A lossless chain of identical point scatterers in a single-mode guide can be tested in two ways. With equal gaps, one scans the phase per cell and records a spectrum. With independent random gaps, each uniform over half a wavelength, one measures how $\langle\ln T_{(N)}\rangle$ falls as scatterers are added. Here $T_{(N)}$ is the transmitted fraction of the flux through $N$ scatterers, and each scatterer alone reflects a fraction $R_1$. The curves are calculated from this model, with the scattering amplitudes held fixed during the scan.

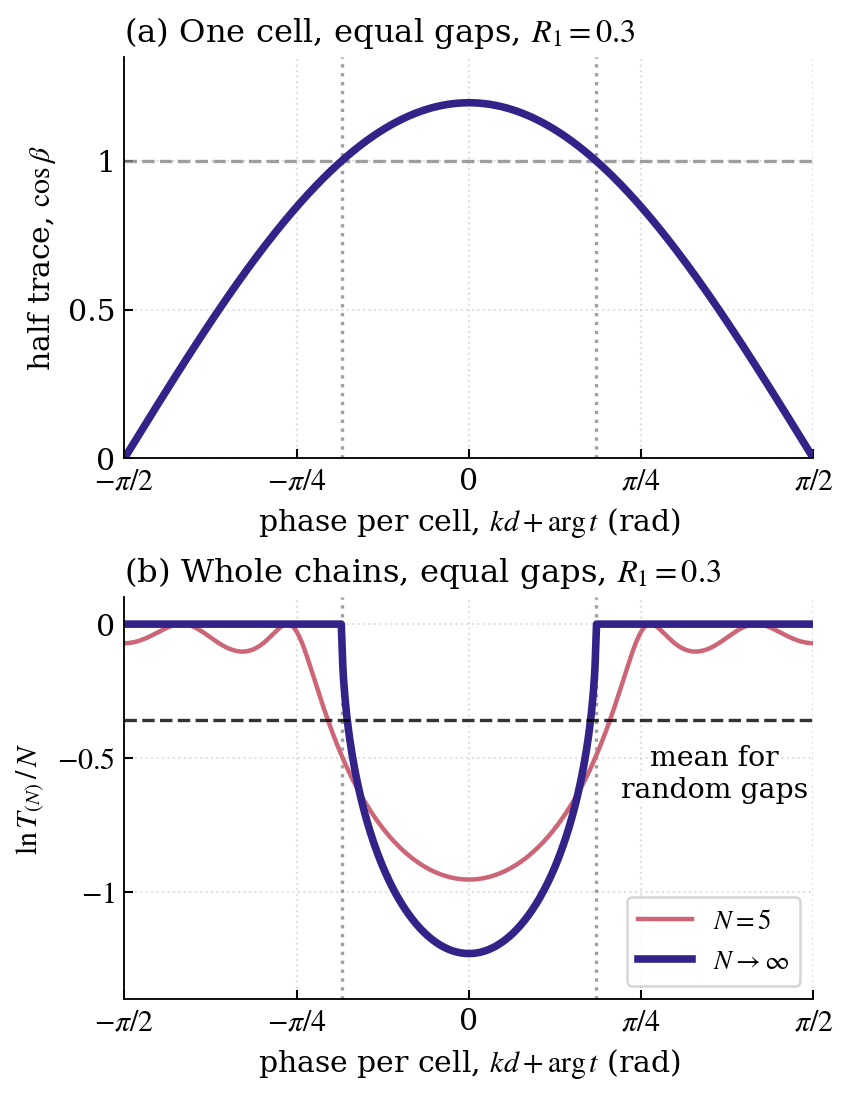

**Exercise**

(a) Using only the dark blue curve in panel (b), and not the value of $R_1$, predict the decay rate per scatterer of the random chain. Express it through the width $W$ and depth $D$ of the dip, then test it against the figure.

(b) The $N=5$ curve is shallower at the centre. Where is the missing attenuation?

(c) Someone records long equal-gap chains at random common phases and takes the median of $T_{(N)}$. Does this also give the random-chain rate?

**Solution**

(a) The link is the phase average. In both experiments the interference terms in $\ln T_{(N)}$ average to zero, leaving $N\ln(1-R_1)$. The random-chain rate is therefore the area of the dip divided by the period $\pi$, which is the full width of the panel.

The dip has steep sides and a round bottom, so try half an ellipse, with area $\pi WD/4$. As a check, halfway from the centre to an edge it should reach $\sqrt{3}/2\approx0.87$ of full depth, and the curve does. Hence

$$\text{rate}\approx\frac{1}{\pi}\,\frac{\pi WD}{4}=\frac{WD}{4}.$$

The dotted lines give $W\approx1.16$ and the minimum gives $D\approx1.23$, so the rate is about $0.36$. Mark minus this value on the vertical axis: it falls on the black dashed line, within reading accuracy.

The agreement has a reason. The band edge and the mid-gap decay give

$$\frac{WD}{4}=\arcsin\sqrt{R_1}\;\operatorname{artanh}\sqrt{R_1}=R_1+\frac{R_1^2}{2}+\dots,$$

which matches $-\ln(1-R_1)$ through second order.

(b) The average is the same for every $N$, so the two curves must enclose equal areas below zero. Follow the salmon curve outwards from the centre. It crosses the dark blue one just before the dotted line and then stays below it, apart from isolated points of perfect transmission. The missing attenuation lies in these shoulders and in the shallow ripples beyond them.

(c) No. The dark blue curve is at zero for a fraction $1-W/\pi\approx0.63$ of the phases. More than half of the recorded chains therefore lie in a band, where transmission does not decay with length, and the median rate tends to zero. The minority in the gap carries the whole mean logarithm. With independent random gaps, the fluctuations of $\ln T_{(N)}$ grow only as $\sqrt N$, so there the median does share the decay rate of the mean logarithm.